# Carbon-loss depth in porous SiCOH: from square-root to logarithmic growth

In an oxygen strip plasma, O radicals enter porous SiCOH and remove its methyl groups. If the radicals recombine in the damaged layer with length $L$ and react instantly at a sharp methyl front, the quasi-steady depth of carbon loss is

$$x(t)=L\,\operatorname{arccosh}\!\left(1+\frac{D n_0 t}{m N L^2}\right).$$

The depth grows as $\sqrt t$ while $x\ll L$ and as $\ln t$ when $x\gg L$. This page derives the formula twice, compares the assumptions, and works through a model film.

## Model and conventions

The film surface is at $z=0$ and $z$ points into the film. The damaged layer occupies $0<z<x(t)$ and contains no methyl. Beyond $x(t)$ the methyl density has its initial value. At $t=0$ there is no damaged layer.

Radicals and methyl are counted per different volumes:

- $n(z,t)$ is the number of radicals per **pore** volume, and $n_0$ is its fixed value at the surface.
- $N$ is the number of methyl groups per **film** volume, pores included.
- $\phi$ is the porosity, so the radicals stored per film volume number $\phi n$.
- $D$ is defined by the flux per film cross-section, $J=-D\,\partial n/\partial z$.
- $K n$ is the recombination loss per film volume and time. The recombination length is $L=\sqrt{D/K}$.
- $m$ is the number of radicals used per methyl group removed.

With $D$ and $K$ uniform, the radical balance in the damaged layer is

$$\phi\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2}-\frac{D}{L^2}\,n .$$

Instant reaction means that no radical survives at the front. The boundary conditions are therefore

$$n(0,t)=n_0,\qquad n(x,t)=0 .$$

While the front advances by $dx$, it consumes $mN\,dx$ radicals per area. The arriving flux supplies them:

$$mN\frac{dx}{dt}=-D\left.\frac{\partial n}{\partial z}\right|_{z=x}.$$

Because $n=0$ at the front, its motion adds no further term to this balance.

## Route 1: solve the profile, then move the front

**Step 1: the profile.** In the quasi-steady approximation the storage term $\phi\,\partial n/\partial t$ is dropped. At each instant the front position $x$ is treated as fixed, which leaves

$$\frac{d^2n}{dz^2}=\frac{n}{L^2}.$$

The general solution is a sum of $\sinh((x-z)/L)$ and $\cosh((x-z)/L)$. The condition $n(x)=0$ removes the cosh term, and $n(0)=n_0$ fixes the remaining coefficient:

$$n(z)=n_0\,\frac{\sinh\big((x-z)/L\big)}{\sinh(x/L)} .$$

**Step 2: the flux.** Differentiation gives

$$J(z)=\frac{Dn_0}{L}\,\frac{\cosh\big((x-z)/L\big)}{\sinh(x/L)},
\qquad
J(x)=\frac{Dn_0}{L\sinh(x/L)} .$$

The share of entering radicals that reaches the methyl front is $J(x)/J(0)=1/\cosh(x/L)$. Recombination takes the rest.

**Step 3: the front.** Insert $J(x)$ into the front balance and separate the variables:

$$\sinh\!\left(\frac{x}{L}\right)dx=\frac{Dn_0}{mNL}\,dt .$$

Integrate from $x=0$ at $t=0$:

$$L\left[\cosh\!\left(\frac{x}{L}\right)-1\right]=\frac{Dn_0t}{mNL}.$$

Division by $L$ and inversion for $x\ge0$ give the stated formula.

## Route 2: a weighted balance for the whole layer

This route keeps the storage term and does not solve for the profile. It weights each radical by a function chosen so that recombination drops out of the balance.

**Step 1: the weight.** Take $w(z)=\sinh(z/L)$. It satisfies

$$w''=\frac{w}{L^2},\qquad w(0)=0,\qquad w'(0)=\frac1L .$$

Define the weighted radical content per area,

$$I(t)=\phi\int_0^{x(t)} n(z,t)\,w(z)\,dz .$$

**Step 2: its rate of change.** The moving upper limit contributes $\phi\,n(x,t)\,w(x)\,dx/dt$, which is zero because $n(x,t)=0$. With the full radical balance,

$$\frac{dI}{dt}=D\int_0^x w\left(\frac{\partial^2n}{\partial z^2}-\frac{n}{L^2}\right)dz .$$

Integrate the first term by parts twice:

$$\frac{dI}{dt}=D\left[w\frac{\partial n}{\partial z}-w'n\right]_0^x
+D\int_0^x n\left(w''-\frac{w}{L^2}\right)dz .$$

The last integral vanishes by the choice of $w$. In the bracket, the boundary values leave

$$\frac{dI}{dt}=D\,w(x)\left.\frac{\partial n}{\partial z}\right|_{z=x}+\frac{Dn_0}{L}.$$

**Step 3: include the methyl.** The front balance turns the first term into $-mN\sinh(x/L)\,dx/dt$. This is the time derivative of $-mNL[\cosh(x/L)-1]$. Hence

$$\frac{d}{dt}\left\{I+mNL\left[\cosh\!\left(\frac{x}{L}\right)-1\right]\right\}=\frac{Dn_0}{L}.$$

Both terms in the braces start from zero, so

$$I(t)+mNL\left[\cosh\!\left(\frac{x}{L}\right)-1\right]=\frac{Dn_0t}{L}.$$

No quasi-steady approximation has been made up to this point.

**Step 4: bound the stored radicals.** For a bounded solution, the maximum principle for this linear diffusion equation with loss gives $0\le n\le n_0$. Therefore

$$0\le I\le \phi n_0L\left[\cosh\!\left(\frac{x}{L}\right)-1\right].$$

Write

$$t_c=\frac{mNL^2}{Dn_0},\qquad \theta=\frac{t}{t_c},\qquad \varepsilon=\frac{\phi n_0}{mN}.$$

The weighted balance then encloses the depth:

$$\frac{\theta}{1+\varepsilon}\le\cosh\!\left(\frac{x}{L}\right)-1\le\theta .$$

For $\varepsilon\to0$ at fixed $\theta$, both bounds meet and give $x=L\operatorname{arccosh}(1+\theta)$, the stated formula.

**Step 5: the error in depth.** Since

$$\frac{d\operatorname{arccosh}(1+\theta)}{d\ln\theta}=\sqrt{\frac{\theta}{\theta+2}}<1,$$

the two bounds on $x$ differ by less than $L\ln(1+\varepsilon)$, and hence by less than $\varepsilon L$. This limits the error made by dropping radical storage.

## What each route assumes

Both routes share these premises:

- Transport is one-dimensional, with uniform and constant $D$, $K$ and $N$.
- Recombination is first order in $n$.
- The surface value $n_0$ is fixed.
- The front is sharp, reaction there is instant, and each methyl group uses $m$ radicals.
- Radicals are the sole cause of methyl loss in the model.

They differ as follows:

| | Route 1 | Route 2 |
|---|---|---|
| Radical storage | dropped at the start | kept, then bounded |
| Radical profile | solved explicitly | needs $0\le n\le n_0$ |
| Use of linear recombination | gives the sinh profile | makes the weighted loss cancel |
| Condition for the formula | quasi-steady profile | $\varepsilon\to0$ at fixed $\theta$ |
| Additional result | share of radicals reaching the front | bound on the storage error |

Route 2 also requires a solution smooth enough for the integration by parts at $t>0$, with a front that starts continuously from the surface.

## The crossover

For $x\ll L$, $\cosh(x/L)-1$ tends to $x^2/(2L^2)$. The depth becomes

$$x\simeq\sqrt{\frac{2Dn_0t}{mN}} .$$

The length $L$ has cancelled: recombination does not enter this limit. For $x\gg L$, $\cosh(x/L)$ tends to $e^{x/L}/2$, and

$$x\simeq L\ln\!\left(\frac{2t}{t_c}\right).$$

A tenfold increase in time then adds $L\ln 10$ to the depth.

The local exponent shows how one law passes into the other. With $\xi=x/L$,

$$p=\frac{d\ln x}{d\ln t}=\frac{\tanh(\xi/2)}{\xi}.$$

Its derivative has the sign of $\xi-\sinh\xi$, so $p$ falls steadily from $1/2$ towards zero.

The two limiting curves do not intersect. Their separation in units of $L$ is $\sqrt{2\theta}-\ln(2\theta)$. It has its minimum at $\theta=2$, where it equals $2-2\ln2>0$. At this point the two curves have equal slopes, which gives a definite crossover marker:

$$t_\times=2t_c,\qquad x_\times=L\operatorname{arccosh}3 .$$

## A model film with 25 percent porosity

To connect $D$ and $L$ with the pores, model them as cylinders of radius $a$. Let radicals move between pore walls without gas-phase collisions and leave the walls diffusely. The Knudsen diffusivity in a long pore is $2a\bar v/3$, where $\bar v=\sqrt{8k_BT/(\pi M)}$ and $M$ is the O-atom mass. With tortuosity factor $\tau$,

$$D=\frac{2\phi a\bar v}{3\tau}.$$

The wall area per film volume is $2\phi/a$. Let $\gamma\ll1$ be the probability that a radical is lost by recombination in one wall collision. The wall collision flux is $n\bar v/4$, so

$$K=\frac{\phi\gamma\bar v}{2a},\qquad
L=\sqrt{\frac DK}=\frac{2a}{\sqrt{3\gamma\tau}} .$$

Porosity cancels from $L$. It remains in the time scale, through $D$ and through $N=(1-\phi)N_s$, where $N_s$ is the methyl density of the solid skeleton.

The given conditions are $\phi=$ 25 percent, $T=$ 300 K and $M=$ 16.0 amu. The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| pore radius $a$ | 1 nm |
| tortuosity factor $\tau$ | 3 |
| recombination probability $\gamma$ | 0.001 |
| radical density $n_0$ | 10¹⁴ cm$^{-3}$ |
| skeleton methyl density $N_s$ | 10²² cm$^{-3}$ |
| radicals per methyl $m$ | 3 |

They give $D=$ 3.50 × 10⁻⁴ cm$^2$/s, $L=$ 21.1 nm and $t_c=$ 2.86 s. The crossover lies at $t_\times=$ 5.71 s and $x_\times=$ 37.2 nm. The storage ratio is $\varepsilon=$ 1.1 × 10⁻⁹, so dropping storage changes the depth by less than 2.3 × 10⁻⁸ nm.

| $t$ (s) | $t/t_c$ | $x$ (nm) | square-root law (nm) | logarithmic law (nm) | $p$ | share reaching front |
|---|---|---|---|---|---|---|
| 0.1 | 0.0350 | 5.56 | 5.58 | – | 0.497 | 0.966 |
| 1 | 0.350 | 17.2 | 17.6 | – | 0.474 | 0.741 |
| 10 | 3.50 | 46.1 | 55.8 | 41.0 | 0.365 | 0.222 |
| 100 | 35.0 | 90.2 | 176 | 89.6 | 0.227 | 0.0278 |

The logarithmic law gives a negative depth for $t<t_c/2$, so its first two entries are blank. The last column follows from $1/\cosh(x/L)=1/(1+t/t_c)$. These values describe the model film with its assumed parameters.

The plot below shows the depth against time on a logarithmic axis, together with both limiting laws, for the model film with $L=$ 21.1 nm and $t_c=$ 2.86 s held fixed. The full formula leaves the square-root law and approaches the logarithmic law, which is a straight line on this axis. The two limiting curves come closest at the marked time $t_\times$, where they are still 12.9 nm apart.

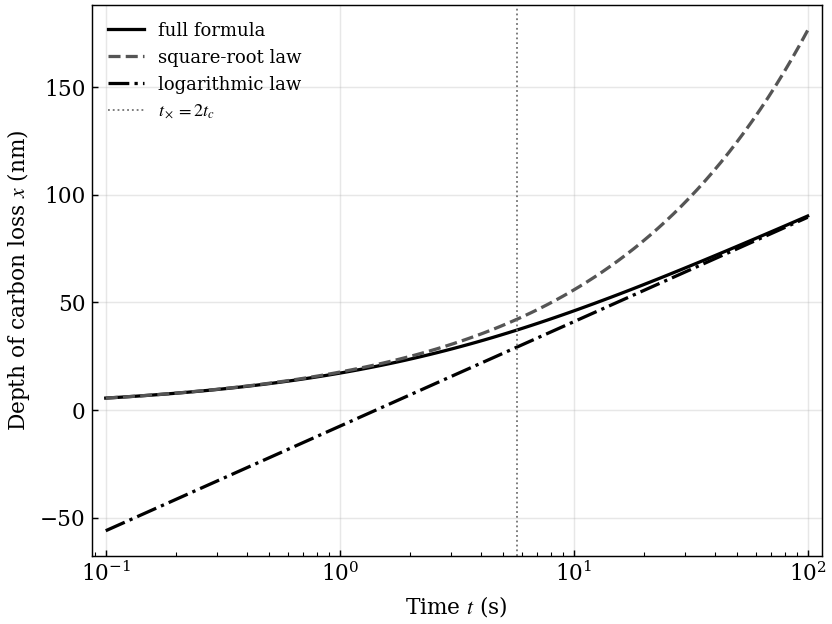

Doubling $n_0$ multiplies the depth by $\sqrt2$ in the square-root limit. In the logarithmic limit it adds $L\ln2$, here 14.6 nm.

## Finding $L$ from two depths

Since $\cosh\xi-1=2\sinh^2(\xi/2)$, two depths $x_1<x_2$ at times $t_1<t_2$ under the same conditions satisfy

$$\frac{\sinh(x_2/2L)}{\sinh(x_1/2L)}=\sqrt{\frac{t_2}{t_1}} .$$

The left side rises from $x_2/x_1$ without bound as $1/L$ increases from zero, because $y\coth y$ increases with $y>0$. There is therefore one finite solution $L$ if $x_2/x_1<\sqrt{t_2/t_1}$.

Take the made-up readings $x_1=$ 20 nm at 2 s and $x_2=$ 50 nm at 20 s. The depth ratio is 2.50, below the square-root value 3.16. Solving the equation gives $L=$ 18.7 nm. The first reading then gives

$$t_c=\frac{t_1}{2\sinh^2(x_1/2L)},$$

which is 3.18 s. Two depths thus determine $L$ and the combination $Dn_0/(mN)=L^2/t_c$, but not its four factors separately.